A hopping model of electromigration moves atoms between sites a distance $a$ apart along a hot metal line. Electrons push them towards $+x$ with a constant force $F=0.0050$ eV/µm; the barrier is $E_a=0.60$ eV and both ends are held at $T=473$ K. The program needs one temperature per hop, and the setting $s$ says where along the hop's path to read it. The curves are calculated for initially uniform, stress-free material with rough aluminium-like parameters.

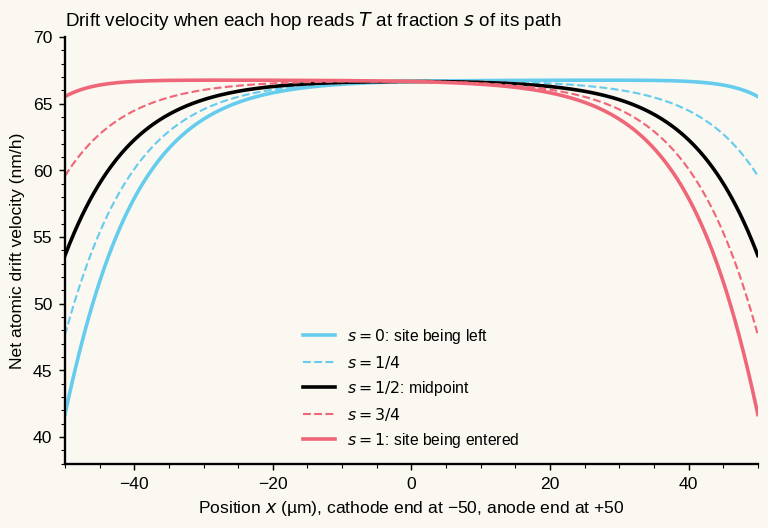

**(a) Find the temperature slope $T'$ at the cathode end from the velocities alone.**

Opposite hops across one link read temperatures that differ by $(2s-1)aT'$. This changes their relative rates by $(2s-1)aT'E_a/(kT^2)$, with $k$ the Boltzmann constant, while the force contributes $Fa/(kT)$. Dividing the first by the second gives

$$\frac{v(s)}{v(1/2)}=1+(2s-1)\frac{E_aT'}{TF}.$$

At the left edge, take the gap between the black and solid light-blue curves and divide it by the black value. The result is about 0.22, so

$$T'\approx0.22\times\frac{473\times0.0050}{0.60}\approx0.9\ \text{K/µm}.$$

The place where all five curves meet has $T'=0$: it is the hottest point. Beyond it $T'$ is negative, and the order of the curves reverses.

**(b) Would a smaller $a$ remove the dependence on $s$?**

No. At fixed diffusivity and force, $a$ cancels from the ratio. A shorter hop spans less temperature difference, but the force also biases it less.

**(c) What does $s$ do to the material balance of the whole line?**

Subtract inflow at the left edge from outflow at the right. The black curve gives zero: one half loses what the other gains. Solid light blue gives a net loss of about 24 nm of line length per hour; solid salmon gives an equal gain.

So $s$ is a physical assumption, equivalent to a heat of transport $Q^*=(1-2s)E_a$. Only $s=1/2$ leaves out drift driven by the temperature gradient itself.